\section*{D\"olle--Hauk analysis of $\psi$ splitting}

I determine the six components of the stress in a small gauge volume from the positions of one Bragg peak $hkl$, recorded for several orientations of the sample. My premises are these.
\begin{enumerate}
\item The material is a single-phase, statistically isotropic polycrystal, with many grains in the gauge volume.
\item The macroscopic stress $\sigma$, a symmetric tensor with tension counted positive, is uniform over the gauge volume. So is the stress-free plane spacing $d_0$.
\item Strains are kept to first order. The elastic strain of each grain is a linear function of $\sigma$ and vanishes with it.
\item The peak position gives the mean spacing $d$ of the reflecting planes.
\end{enumerate}
In a right-handed sample frame $x_1,x_2,x_3$ I write the direction of the scattering vector as
\begin{equation}\label{eq:n}
\mathbf n=(\cos\phi\sin\psi,\ \sin\phi\sin\psi,\ \cos\psi).
\end{equation}
The azimuth $\phi$ runs from $x_1$ towards $x_2$. The tilt $\psi$ is measured from $x_3$ and carries a sign, with $|\psi|\le 90^\circ$. Reversing $\psi$ gives the same direction as adding $180^\circ$ to $\phi$. A scan is a series of tilts at fixed $\phi$, and $\mathbf 1$ is the unit tensor.

\subsection*{Problem 1. What a peak position measures}

Relate the Bragg angle $\theta$ at fixed wavelength $\lambda$ to the strain tensors of the reflecting grains.

\paragraph{Solution.} Let $e$ be the strain tensor of one grain. A rigid rotation changes no length, so I leave it out and multiply the lattice vectors by $\mathbf 1+e$. Their scalar products with a reciprocal lattice vector $\mathbf g$, of length $1/d$, are fixed integers. Hence $\mathbf g$ becomes $(\mathbf 1+e)^{-1}\mathbf g$, or $(\mathbf 1-e)\mathbf g$ to first order. A reflecting grain has $\mathbf g$ along $\mathbf n$, so $|\mathbf g|$ is multiplied by $1-\mathbf n\cdot e\,\mathbf n$ and the spacing by $1+\mathbf n\cdot e\,\mathbf n$.

I average over the reflecting grains and use Bragg's law, $\lambda=2d\sin\theta=2d_0\sin\theta_0$:
\begin{equation}\label{eq:bragg}
\varepsilon(\phi,\psi)\equiv\frac{d-d_0}{d_0}
=\langle\mathbf n\cdot e\,\mathbf n\rangle
=\frac{\sin\theta_0}{\sin\theta}-1 .
\end{equation}
The wavelength has cancelled, so a reference angle $\theta_0$ taken at the same wavelength supplies $d_0$. Differentiating at $\theta_0$, with angles in radians, gives
\begin{equation}\label{eq:step}
\delta\varepsilon=-\tfrac12\cot\theta_0\;\delta(2\theta).
\end{equation}
Stretched planes move the peak to a smaller angle.

\subsection*{Problem 2. From stress to lattice strain}

Show that two elastic constants connect $\varepsilon(\phi,\psi)$ with $\sigma$, and write out the dependence on both angles.

\paragraph{Solution.} By premise 3 the measured strain is linear in the stress, $\varepsilon=\sum_{ij}F_{ij}\sigma_{ij}$, with a symmetric tensor $F$ that depends on $\mathbf n$ and on the reflection. By premise 1 the set of reflecting grains is statistically unchanged by a rotation about $\mathbf n$, and so is $F$. A symmetric tensor with this axial symmetry has one eigenvalue along $\mathbf n$ and a double one across it, so it is a combination of $\mathbf 1$ and $\mathbf n\mathbf n$. Isotropy also makes the two coefficients independent of $\mathbf n$. I name them $S_1$ and $\tfrac12S_2$, the diffraction elastic constants of the reflection:
\begin{equation}\label{eq:law}
\varepsilon=S_1\operatorname{tr}\sigma+B\,\mathbf n\cdot\sigma\,\mathbf n,
\qquad B\equiv\tfrac12S_2 .
\end{equation}
A hydrostatic stress $p\mathbf 1$ produces the strain $Dp$ in every direction, where
\begin{equation}
D\equiv B+3S_1 .
\end{equation}
Inserting \eqref{eq:n} in the quadratic form, I get
\begin{equation}
\mathbf n\cdot\sigma\,\mathbf n
=\sigma_\phi\sin^2\psi+\sigma_{33}\cos^2\psi+\tau_\phi\sin2\psi ,
\end{equation}
with the abbreviations
\begin{align}
\sigma_\phi&=\sigma_{11}\cos^2\phi+\sigma_{12}\sin2\phi+\sigma_{22}\sin^2\phi,\label{eq:sphi}\\
\tau_\phi&=\sigma_{13}\cos\phi+\sigma_{23}\sin\phi .\label{eq:tphi}
\end{align}
With $\cos^2\psi=1-\sin^2\psi$, equation \eqref{eq:law} becomes
\begin{equation}\label{eq:master}
\varepsilon(\phi,\psi)=S_1\operatorname{tr}\sigma+B\sigma_{33}
+B(\sigma_\phi-\sigma_{33})\sin^2\psi+B\tau_\phi\sin2\psi .
\end{equation}

\subsection*{Problem 3. The two constants for cubic grains}

Add the premise that every grain carries the same stress $\sigma$ (the Reuss model). Find $B$ and $S_1$ from the stiffnesses $C_{11}$, $C_{12}$, $C_{44}$ of a cubic crystal.

\paragraph{Solution.} In Voigt notation the compliances obey $s_{11}-s_{12}=1/(C_{11}-C_{12})$, $s_{11}+2s_{12}=1/(C_{11}+2C_{12})$ and $s_{44}=1/C_{44}$. I mark stress components along the cube axes with a superscript $c$. Hooke's law then reads $e_{11}=s_{11}\sigma^c_{11}+s_{12}(\sigma^c_{22}+\sigma^c_{33})$ and $e_{12}=\tfrac12s_{44}\sigma^c_{12}$, with cyclic permutations. In these axes $\mathbf n$ has the components $(u_1,u_2,u_3)=(h,k,l)/\sqrt{h^2+k^2+l^2}$. Writing $\sigma_n=\mathbf n\cdot\sigma\,\mathbf n$ and $s_0=s_{11}-s_{12}-\tfrac12s_{44}$, I find for one grain
\begin{equation}\label{eq:grain}
\mathbf n\cdot e\,\mathbf n=s_{12}\operatorname{tr}\sigma+\tfrac12s_{44}\sigma_n
+s_0\sum_i u_i^2\sigma^c_{ii}.
\end{equation}
The reflecting grains differ by a uniformly distributed rotation about $\mathbf n$. Averaging over it keeps $\sigma_n$, removes the shear components and shares the rest of the trace equally between the two transverse directions:
\begin{equation}
\langle\sigma^c_{ii}\rangle=\sigma_nu_i^2+\tfrac12(\operatorname{tr}\sigma-\sigma_n)(1-u_i^2).
\end{equation}
I define the orientation factor
\begin{equation}
\Gamma=\frac{h^2k^2+k^2l^2+l^2h^2}{(h^2+k^2+l^2)^2},
\end{equation}
which is the same for all symmetry-equivalent planes and satisfies $\sum_iu_i^4=1-2\Gamma$. The sum in \eqref{eq:grain} therefore averages to $\Gamma\operatorname{tr}\sigma+(1-3\Gamma)\sigma_n$. Comparison with \eqref{eq:law} gives $S_1=s_{12}+s_0\Gamma$ and $B=s_{11}-s_{12}-3s_0\Gamma$, or
\begin{equation}\label{eq:dec}
B=\frac{1-3\Gamma}{C_{11}-C_{12}}+\frac{3\Gamma}{2C_{44}},\qquad
D=\frac1{C_{11}+2C_{12}},\qquad S_1=\frac{D-B}{3}.
\end{equation}
Since $\sum_iu_i^4$ lies between $1/3$ and $1$, I have $0\le\Gamma\le1/3$. A stable cubic crystal has positive $C_{11}-C_{12}$, $C_{44}$ and $C_{11}+2C_{12}$, so both $B$ and $D$ are positive.

\subsection*{Problem 4. Separating the two branches}

Plotted against $\sin^2\psi$, the strains at positive and negative tilt form two branches. Reduce them to two straight lines, find the shape of the split curve, and find the error made by treating one branch as straight.

\paragraph{Solution.} The last term of \eqref{eq:master} is odd in $\psi$ and the others are even. I put $\varepsilon_\pm=\varepsilon(\phi,\pm|\psi|)$ and form the half sum and the half difference:
\begin{align}
a_1&\equiv\tfrac12(\varepsilon_++\varepsilon_-)=b+m_\phi\sin^2\psi,\label{eq:a1}\\
a_2&\equiv\tfrac12(\varepsilon_+-\varepsilon_-)=t_\phi\sin|2\psi|.\label{eq:a2}
\end{align}
The intercept and the two slopes are
\begin{align}
b&=\tfrac12S_2\,\sigma_{33}+S_1\operatorname{tr}\sigma,\label{eq:b}\\
m_\phi&=\tfrac12S_2\,(\sigma_\phi-\sigma_{33}),\label{eq:m}\\
t_\phi&=\tfrac12S_2\,(\sigma_{13}\cos\phi+\sigma_{23}\sin\phi).\label{eq:t}
\end{align}
These are the D\"olle--Hauk relations. The plot of $a_1$ against $\sin^2\psi$ is a straight line whose intercept, the strain along $x_3$, is common to all azimuths. The plot of $a_2$ against $\sin|2\psi|$ is a straight line through the origin.

For the shape I set $x=\sin^2\psi$, so that $\sin^22\psi=1-(2x-1)^2$. For $t_\phi\neq0$ both branches then lie on the ellipse
\begin{equation}
\frac{(\varepsilon-b-m_\phi x)^2}{t_\phi^2}+(2x-1)^2=1 .
\end{equation}
They meet at $\psi=0$ and $|\psi|=90^\circ$. Their separation is greatest at $|\psi|=45^\circ$, where $\varepsilon_+-\varepsilon_-=2t_\phi$. They coincide at every azimuth when $\sigma_{13}=\sigma_{23}=0$.

If I took the chord from $\psi=0$ to one signed tilt $\psi$ for the slope $m_\phi$, I would infer the stress difference
\begin{equation}\label{eq:chord}
\frac{\varepsilon(\phi,\psi)-b}{B\sin^2\psi}=\sigma_\phi-\sigma_{33}+2\tau_\phi\cot\psi .
\end{equation}
The error $2\tau_\phi\cot\psi$ changes sign with the tilt and cancels in the half sum.

\subsection*{Problem 5. All six components}

Recover $\sigma$ from scans at $\phi=0^\circ$, $45^\circ$ and $90^\circ$, given $d_0$ and nonzero $B$ and $D$. Show that two azimuths cannot suffice.

\paragraph{Solution.} At the three azimuths \eqref{eq:sphi} gives $\sigma_\phi=\sigma_{11}$, then $\tfrac12(\sigma_{11}+\sigma_{22})+\sigma_{12}$, then $\sigma_{22}$. I label the slopes with the azimuth in degrees. From \eqref{eq:m},
\begin{equation}\label{eq:inv1}
\sigma_{11}-\sigma_{33}=\frac{m_0}{B},\qquad
\sigma_{22}-\sigma_{33}=\frac{m_{90}}{B},\qquad
\sigma_{12}=\frac{2m_{45}-m_0-m_{90}}{2B}.
\end{equation}
From \eqref{eq:t},
\begin{equation}\label{eq:inv2}
\sigma_{13}=\frac{t_0}{B},\qquad\sigma_{23}=\frac{t_{90}}{B},\qquad
t_{45}=\frac{t_0+t_{90}}{\sqrt2}.
\end{equation}
The last relation contains no new unknown and serves as a check on the data. The slopes thus fix five combinations and leave the hydrostatic part open. For the sixth I write $\operatorname{tr}\sigma=3\sigma_{33}+(m_0+m_{90})/B$ in the intercept \eqref{eq:b} and solve:
\begin{equation}\label{eq:inv3}
\sigma_{33}=\frac1D\left[b-\frac{S_1}{B}(m_0+m_{90})\right].
\end{equation}
Adding this to the differences in \eqref{eq:inv1} gives $\sigma_{11}$ and $\sigma_{22}$, which completes the tensor.

Now take two scans, whose planes have unit normals $\mathbf p$ and $\mathbf q$. I form $P=\mathbf p\mathbf q+\mathbf q\mathbf p$ and the nonzero tensor $P-(S_1/D)(\operatorname{tr}P)\mathbf 1$. By \eqref{eq:law}, a stress proportional to this tensor produces a strain proportional to $2B(\mathbf p\cdot\mathbf n)(\mathbf q\cdot\mathbf n)$, which vanishes throughout both scans. Any multiple of it can be added to $\sigma$ without changing a reading, so a third azimuth is needed. For scans at $0^\circ$ and $90^\circ$ the hidden component is $\sigma_{12}$.

\subsection*{Problem 6. A wrong reference spacing}

Find the stress inferred when $d_0$ is replaced by $d_0(1+\eta)$.

\paragraph{Solution.} The true spacing is $d=d_0(1+\varepsilon)$, so the apparent strain is
\begin{equation}
\varepsilon'=\frac{1+\varepsilon}{1+\eta}-1=\frac{\varepsilon-\eta}{1+\eta}.
\end{equation}
Every slope is divided by $1+\eta$, and the intercept becomes $(b-\eta)/(1+\eta)$. Equations \eqref{eq:inv1}--\eqref{eq:inv3} then return
\begin{equation}\label{eq:offset}
\sigma'=\frac{1}{1+\eta}\left(\sigma-\frac{\eta}{D}\,\mathbf 1\right).
\end{equation}
The shear components and the differences of normal stresses are divided by $1+\eta$. Each normal stress acquires in addition the shift $-\eta/D$, to first order in $\eta$. The apparent strains satisfy \eqref{eq:law} with $\sigma'$ for every $\mathbf n$, so further tilts or azimuths cannot reveal the error. The value of $d_0$ has to come from separate information.

\subsection*{Problem 7. Neutron scanning inside an aluminium alloy weld}

A neutron gauge volume lies wholly inside a weld, with $x_1$ along the seam, $x_2$ across it and $x_3$ normal to the plate. No free-surface condition acts there, so $\sigma_{13}$, $\sigma_{23}$ and $\sigma_{33}$ are all unknown. I assume a model weld metal that obeys premises 1--4 and the Reuss premise and has the constants of pure fcc aluminium; the results belong to this model. The compiled room-temperature stiffnesses listed by Blaschke are $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa. The compiled linear expansion coefficient at 293 K (Kaye and Laby Online) is $\alpha_L=23.1$ ppm/K.

The following made-up readings of $2\theta$ for the 311 reflection are given in steps of $0.001^\circ$. A stress-free reference of the same composition and temperature gives $90.000^\circ$. The weld gives $90.078^\circ$ at $\psi=0$ and, in degrees, at the other tilts:
\begin{center}
\begin{tabular}{ccccc}
$\phi$ & $\psi=+30^\circ$ & $\psi=-30^\circ$ & $\psi=+60^\circ$ & $\psi=-60^\circ$\\ \hline
$0^\circ$ & 89.961 & 90.059 & 89.826 & 89.923\\
$45^\circ$ & 90.013 & 90.041 & 89.911 & 89.939\\
$90^\circ$ & 90.090 & 90.031 & 90.056 & 89.998
\end{tabular}
\end{center}
Find the stress tensor and check it against the readings. Then find the error from ignoring the splitting, and the temperature error of the reference that would make $\sigma_{33}$ appear to vanish.

\paragraph{Solution.} For 311 the orientation factor is $\Gamma=19/121$, and \eqref{eq:dec} gives
\begin{equation}
\tfrac12S_2=19.7\ \mathrm{TPa}^{-1},\qquad
S_1=-5.11\ \mathrm{TPa}^{-1},\qquad
1/D=227.6\ \mathrm{GPa}.
\end{equation}
I convert each reading with \eqref{eq:bragg} and quote strains in parts per million (ppm). By \eqref{eq:step} one step of the readings corresponds to 8.7 ppm. The reading at $\psi=0$ gives $b=-680$ ppm.

Holding $b$ at this value, I fit \eqref{eq:a1} and \eqref{eq:a2} by least squares. With $x_j=\sin^2\psi_j$ and $y_j=\sin|2\psi_j|$, the minima lie at $m_\phi=\sum_jx_j(a_{1,j}-b)/\sum_jx_j^2$ and $t_\phi=\sum_jy_ja_{2,j}/\sum_jy_j^2$. Here $x_j$ takes the values $1/4$ and $3/4$, and $y_j=\sqrt3/2$ at both tilts, so
\begin{equation}
m_\phi=\tfrac25\left[a_1(30^\circ)+3a_1(60^\circ)-4b\right],\qquad
t_\phi=\frac{a_2(30^\circ)+a_2(60^\circ)}{\sqrt3}.
\end{equation}
The half sums, half differences and slopes, all in ppm, are:
\begin{center}
\begin{tabular}{crrrrrr}
$\phi$ & $a_1(30^\circ)$ & $a_1(60^\circ)$ & $a_2(30^\circ)$ & $a_2(60^\circ)$ & $m_\phi$ & $t_\phi$\\ \hline
$0^\circ$ & $-87$ & $1097$ & $427$ & $425$ & $2370$ & $492$\\
$45^\circ$ & $-236$ & $655$ & $122$ & $122$ & $1780$ & $141$\\
$90^\circ$ & $-527$ & $-235$ & $-257$ & $-253$ & $594$ & $-294$
\end{tabular}
\end{center}
The branch of positive tilt lies above the other at $\phi=0^\circ$ and below it at $\phi=90^\circ$, so $\sigma_{13}$ is positive and $\sigma_{23}$ negative. Equation \eqref{eq:inv1} gives $\sigma_{11}-\sigma_{33}=120$ MPa and $\sigma_{22}-\sigma_{33}=30$ MPa, and \eqref{eq:inv3} gives $\sigma_{33}=20$ MPa. With the shear components from \eqref{eq:inv1} and \eqref{eq:inv2}, the stress in the gauge volume is
\begin{equation}
\sigma=\begin{pmatrix}
140 & 15 & 25\\
15 & 50 & -15\\
25 & -15 & 20
\end{pmatrix}\ \mathrm{MPa}.
\end{equation}
All three normal stresses are tensile, and the largest acts along the seam.

I make two checks. The last relation in \eqref{eq:inv2} predicts $t_{45}=140$ ppm, against the fitted $141$ ppm; they differ by less than one reading step. Putting the tensor back into \eqref{eq:law} reproduces the twelve tilted readings with a root-mean-square residual of 2.4 ppm, less than half a step.

The two branches of each scan close into an ellipse when I plot the fitted 311 strain $b+m_\phi\sin^2\psi+t_\phi\sin2\psi$ against $\sin^2\psi$, together with the readings. All three ellipses start from the common intercept $b=-680$ ppm, and their branches lie farthest apart at $\sin^2\psi=1/2$. There $\varepsilon_+-\varepsilon_-=2t_\phi$ is $984$ ppm at $\phi=0^\circ$ and $-589$ ppm at $\phi=90^\circ$, while at $\phi=45^\circ$ the contributions of $\sigma_{13}$ and $\sigma_{23}$ partly cancel and leave the narrowest ellipse.

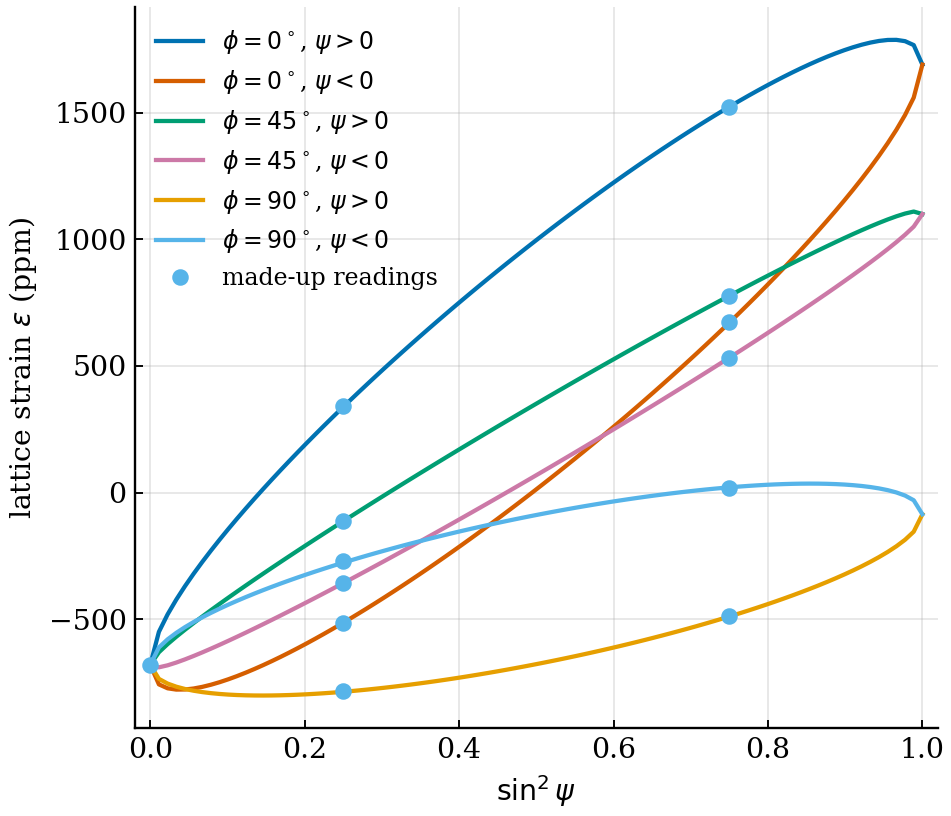

Had I ignored the splitting and used the chord to $\psi=+30^\circ$ at $\phi=0^\circ$, equation \eqref{eq:chord} shows that $\sigma_{11}-\sigma_{33}$ would have come out too high by $2\sqrt3\,\sigma_{13}=86$ MPa, more than half its value.

Finally, a reference warmer than the weld by $\Delta T$ has $\eta=\alpha_L\Delta T$. By \eqref{eq:offset} it lowers each inferred normal stress by $\alpha_L/D=5.26$ MPa per kelvin, to first order. The inferred $\sigma_{33}$ vanishes at $\eta=D\sigma_{33}=88$ ppm, that is, at $\Delta T=3.8$ K. The same offset changes the three shear stresses and the differences of normal stresses by the fraction $\eta/(1+\eta)$, which is 88 ppm of their values.